# Fringe period of laser interferometric etch monitoring

**Result.** A transparent film of index $n$ is etched under a beam that arrives from vacuum at angle $\theta$ to the normal. One period of the reflectance removes the depth

$$p=\frac{\lambda}{2\sqrt{n^2-\sin^2\theta}},$$

where $\lambda$ is the vacuum wavelength. The mean etch rate over that period is $p$ divided by the fringe time.

## 1. Premises and conventions

- Layers: vacuum (0), film (1) of thickness $d$, substrate (2). All interfaces are plane and parallel, and the whole illuminated area etches at the same rate.
- The film is uniform, non-magnetic and isotropic, with real index $n>1$.
- The substrate is uniform, non-magnetic, isotropic and semi-infinite, so no wave returns from its back face. Its index $n_2$ may be complex.
- The beam is a monochromatic plane wave, polarised either s or p, with $0\le\theta<\pi/2$.
- Etching is slow: at each instant the reflectance is that of a static stack with the current $d$.
- Time factor $e^{-i\omega t}$. The $z$ axis points into the stack, with $z=0$ at the film's upper surface. "Forward" means towards $+z$.

## 2. Wavevector in the film

The fields must match at every point of each interface, so the tangential wavevector is the same in all layers:

$$k_x=\frac{2\pi}{\lambda}\sin\theta .$$

In the film the wave equation demands $k_x^2+k_z^2=(2\pi n/\lambda)^2$. Hence

$$k_z=\frac{2\pi}{\lambda}\sqrt{n^2-\sin^2\theta}. \tag{1}$$

Since $n>1$, $k_z$ is real and positive. The refraction angle $\theta_1$, with $\sin\theta=n\sin\theta_1$, gives the equivalent form $k_z=(2\pi/\lambda)\,n\cos\theta_1$.

## 3. Reflection amplitude of the stack

**Admittances.** Let $E_t$ be the tangential electric field and $H_t$ the magnetic component along $\hat z\times\mathbf E_t$. Maxwell's equations give $H_t=\eta_jE_t$ for a forward wave and $H_t=-\eta_jE_t$ for a backward wave in layer $j$, with

$$\eta_j=\frac{k_{z,j}}{\omega\mu_0}\ \text{(s)},\qquad \eta_j=\frac{\omega\varepsilon_0n_j^2}{k_{z,j}}\ \text{(p)}.$$

Here $n_0=1$ and $n_1=n$. Both $\eta_0$ and $\eta_1$ are real and positive.

**Lower interface.** Let the forward and backward tangential amplitudes in the film at $z=d$ be $a$ and $b$, and the transmitted amplitude $c$. Continuity of $E_t$ and $H_t$ reads

$$a+b=c,\qquad \eta_1(a-b)=\eta_2c .$$

Eliminating $c$ gives

$$\frac ba=r_{12}=\frac{\eta_1-\eta_2}{\eta_1+\eta_2}.$$

**Transfer to the upper surface.** In the film write

$$E_t(z)=f\left(e^{ik_zz}+\Gamma e^{-ik_zz}\right).$$

The ratio of backward to forward wave at $z=d$ is $\Gamma e^{-2ik_zd}$, and it must equal $r_{12}$. Therefore

$$\Gamma=r_{12}\,e^{2ik_zd}. \tag{2}$$

**Upper interface.** For unit incident amplitude and reflected amplitude $r$, continuity at $z=0$ reads

$$1+r=f(1+\Gamma),\qquad \eta_0(1-r)=\eta_1f(1-\Gamma).$$

Define $r_{01}=(\eta_0-\eta_1)/(\eta_0+\eta_1)$, so that $\eta_1/\eta_0=(1-r_{01})/(1+r_{01})$. Dividing the two conditions gives

$$\frac{1-r}{1+r}=\frac{(1-r_{01})(1-\Gamma)}{(1+r_{01})(1+\Gamma)}.$$

Solving for $r$:

$$r=\frac{(1+r_{01})(1+\Gamma)-(1-r_{01})(1-\Gamma)}{(1+r_{01})(1+\Gamma)+(1-r_{01})(1-\Gamma)}
=\frac{r_{01}+\Gamma}{1+r_{01}\Gamma}. \tag{3}$$

This includes every internal reflection, because the film field in (2) is the complete standing field.

**Moving surface.** Etching lowers the upper surface in the laboratory. Referring $r$ to a fixed plane in the vacuum multiplies it by a phase factor of modulus one. The reflectance $R=|r|^2$ therefore depends on the etch through $d$ alone.

## 4. Reflectance and its fundamental period

Write $r_{12}=\rho e^{i\delta}$ with $\rho\ge0$, and set $\chi=2k_zd+\delta$. Since $r_{01}$ is real, (3) gives

$$R=\frac{r_{01}^2+\rho^2+2r_{01}\rho\cos\chi}{1+r_{01}^2\rho^2+2r_{01}\rho\cos\chi}. \tag{4}$$

A rise of $\chi$ by $2\pi$ restores $R$. It remains to show that no smaller shift does so.

**Bounds on the coefficients.**

- $\eta_0,\eta_1>0$ gives $|r_{01}|<1$.
- Let the substrate accept power, which means $\operatorname{Re}\eta_2>0$. Then $|\eta_1-\eta_2|^2-|\eta_1+\eta_2|^2=-4\eta_1\operatorname{Re}\eta_2<0$, so $\rho<1$.
- Fringes need $r_{01}\ne0$ and $\rho\ne0$. The first excludes p polarisation at $\tan\theta=n$; the second excludes $\eta_2=\eta_1$. Both are taken as premises.

**Monotonic dependence.** Put $x=2r_{01}\rho\cos\chi$, $A=r_{01}^2+\rho^2$ and $B=1+r_{01}^2\rho^2$. Then $R=(A+x)/(B+x)$ and

$$\frac{dR}{dx}=\frac{B-A}{(B+x)^2}=\frac{(1-r_{01}^2)(1-\rho^2)}{(B+x)^2}>0. \tag{5}$$

The denominator does not vanish, since $B+x\ge(1-|r_{01}|\rho)^2>0$. So $R$ is a strictly monotonic function of $\cos\chi$. It has the same fundamental period as the cosine, $2\pi$, with one maximum and one minimum in each period.

**Depth per period.** A change of thickness by $p$ changes $\chi$ by $2k_zp$. Setting this equal to $2\pi$ and using (1):

$$p=\frac{\pi}{k_z}=\frac{\lambda}{2\sqrt{n^2-\sin^2\theta}}. \tag{6}$$

The substrate enters through $\rho$ and $\delta$. These set the contrast and the position of the fringes, but not their period. The polarisation does not enter $p$ either.

**Check by ray paths.** The ray that crosses the film twice covers the optical path $2nd/\cos\theta_1$. It emerges displaced sideways by $2d\tan\theta_1$, and the directly reflected ray covers $2d\tan\theta_1\sin\theta$ up to the common wavefront. The difference is

$$\frac{2nd}{\cos\theta_1}-2d\tan\theta_1\,\sin\theta=\frac{2nd(1-\sin^2\theta_1)}{\cos\theta_1}=2nd\cos\theta_1 .$$

A change of this path by $\lambda$ again gives (6).

## 5. From fringe time to etch rate

Let $v(t)=-\dot d>0$ be the etch rate. Then $\dot\chi=-2k_zv$, so $\chi$ falls steadily. Let $t_1$ and $t_2$ be the times of successive maxima, with film still present up to $t_2$. Between them $\chi$ falls by $2\pi$:

$$2k_z\int_{t_1}^{t_2}v\,dt=2\pi
\quad\Longrightarrow\quad
\int_{t_1}^{t_2}v\,dt=p .$$

With the fringe time $T=t_2-t_1$, the mean rate is

$$\bar v=\frac pT=\frac{\lambda}{2T\sqrt{n^2-\sin^2\theta}}. \tag{7}$$

If $v$ is constant, $\bar v=v$. Successive minima serve equally well. A maximum and the next minimum are separated by $\Delta\chi=\pi$, hence by a depth $p/2$.

**Several fringes.** Over $M$ periods that last $T_M$ in total, $\bar v=Mp/T_M$. If each of the two end times is known within $\pm\tau$, then $T_M$ is known within $\pm2\tau$. At constant rate $T_M=MT$, so the relative timing bound $2\tau/T_M$ falls as $1/M$.

**Errors in index and angle.** Differentiating $\ln\bar v$ gives, to first order,

$$\frac{\delta\bar v}{\bar v}=-\frac{n\,\delta n}{n^2-\sin^2\theta}+\frac{\sin\theta\cos\theta\,\delta\theta}{n^2-\sin^2\theta}-\frac{\delta T}{T}.$$

At normal incidence the angular term vanishes. Expansion of (6) then gives $p(\theta)=\dfrac{\lambda}{2n}\left[1+\dfrac{\theta^2}{2n^2}+O(\theta^4)\right]$, so a small tilt enters in second order.

## 6. Normal incidence on a transparent substrate

Now take $\theta=0$ and real $n_2>n$. Both polarisations have $\eta_j\propto n_j$, so both interface coefficients are negative:

$$r_{01}=-q,\quad q=\frac{n-1}{n+1};\qquad r_{12}=-w,\quad w=\frac{n_2-n}{n_2+n}.$$

With $\psi=2k_zd=2\pi d/p$, (4) becomes

$$R=\frac{q^2+w^2+2qw\cos\psi}{1+q^2w^2+2qw\cos\psi}. \tag{8}$$

**Extrema.** Maxima lie at $d=mp$ and minima at $d=(m+\tfrac12)p$, with $m=0,1,2,\dots$:

$$R_{\max}=\left(\frac{q+w}{1+qw}\right)^2,\qquad R_{\min}=\left(\frac{q-w}{1-qw}\right)^2 .$$

**Depth within a fringe.** Solving (8) for the cosine:

$$\cos\psi=C=\frac{(1+q^2w^2)R-q^2-w^2}{2qw(1-R)} .$$

Let $mp<d<(m+1)p$. As etching lowers $\psi$, the reflectance first falls from the maximum at $(m+1)p$ and then rises to the one at $mp$. So

$$\frac dp=m+1-\frac{\arccos C}{2\pi}\ \text{(falling)},\qquad \frac dp=m+\frac{\arccos C}{2\pi}\ \text{(rising)}.$$

**End point.** At $d=0$, (3) reduces to

$$r=\frac{r_{01}+r_{12}}{1+r_{01}r_{12}}=\frac{\eta_0-\eta_2}{\eta_0+\eta_2},$$

the amplitude of the bare substrate. From then on $R$ is constant, whether or not the semi-infinite substrate etches, provided its surface stays plane. The oscillation thus ends at a maximum, where the slope is zero on both sides. The curvature jumps. For constant $v$, $\dot\psi=-2\pi/T$, and just before clearing

$$\frac{d^2R}{dt^2}=-\frac{8\pi^2}{T^2}\,\frac{qw(1-q^2)(1-w^2)}{(1+qw)^4}, \tag{9}$$

while just after clearing it is zero. The end-point mark in this geometry is therefore a maximum that is not followed by a fall.

## 7. Numerical illustration: AlGaAs on GaAs

**Model.** An AlGaAs film on a GaAs substrate is monitored at 905 nm and normal incidence. The film index is assumed to be $n=$ 3.4 and the substrate index $n_2=$ 3.6, both real. The initial thickness is 1000 nm, the time between successive maxima is 40 s, and the rate is assumed constant. The results belong to this model.

**Period and rate.** From (6) and (7):

$$p=\frac{\lambda}{2n},\qquad v=\frac pT .$$

- Depth per fringe: $p=$ 133.1 nm.
- Etch rate: $v=$ 3.33 nm/s.

**Timing of the run.** The film spans $d_0/p=$ 7.51 periods. The first maximum occurs when the thickness has fallen to the largest whole multiple of $p$ below $d_0$. This is at 20.6 s, with 7 full periods left. The film clears at $d_0/v=$ 301 s, at a maximum of the trace.

**Contrast.** The interface magnitudes are $q=$ 0.545 and $w=$ 0.0286. They give $R_{\max}=$ 0.319 and $R_{\min}=$ 0.276. After clearing, the reflectance stays at $R_{\max}$.

The plot below shows the reflectance (8) near the end of the run, for $n=$ 3.4, $n_2=$ 3.6, an initial thickness of 1000 nm and a constant fringe time of 40 s. The last fringe ends at a maximum, and the trace then stays level instead of falling again.

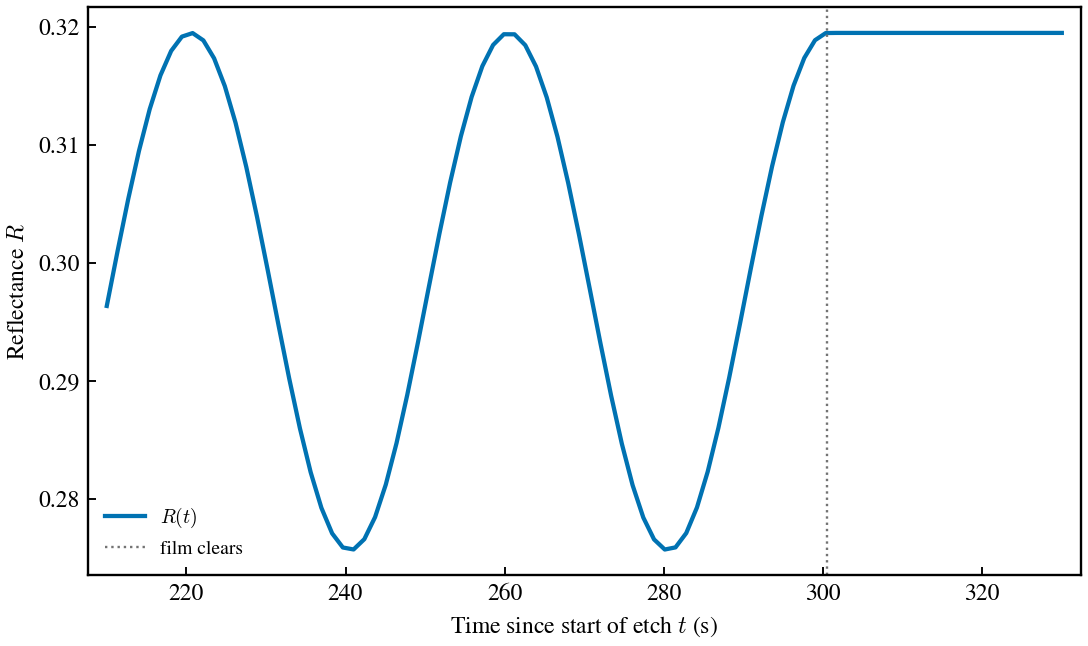

**Effect of the assumed index.** With $n=$ 3.5 assumed instead and the same fringe time, the inferred rate is 3.23 nm/s. At normal incidence the inferred rate scales as $1/n$, so the film index must be known to convert the fringe time into a rate.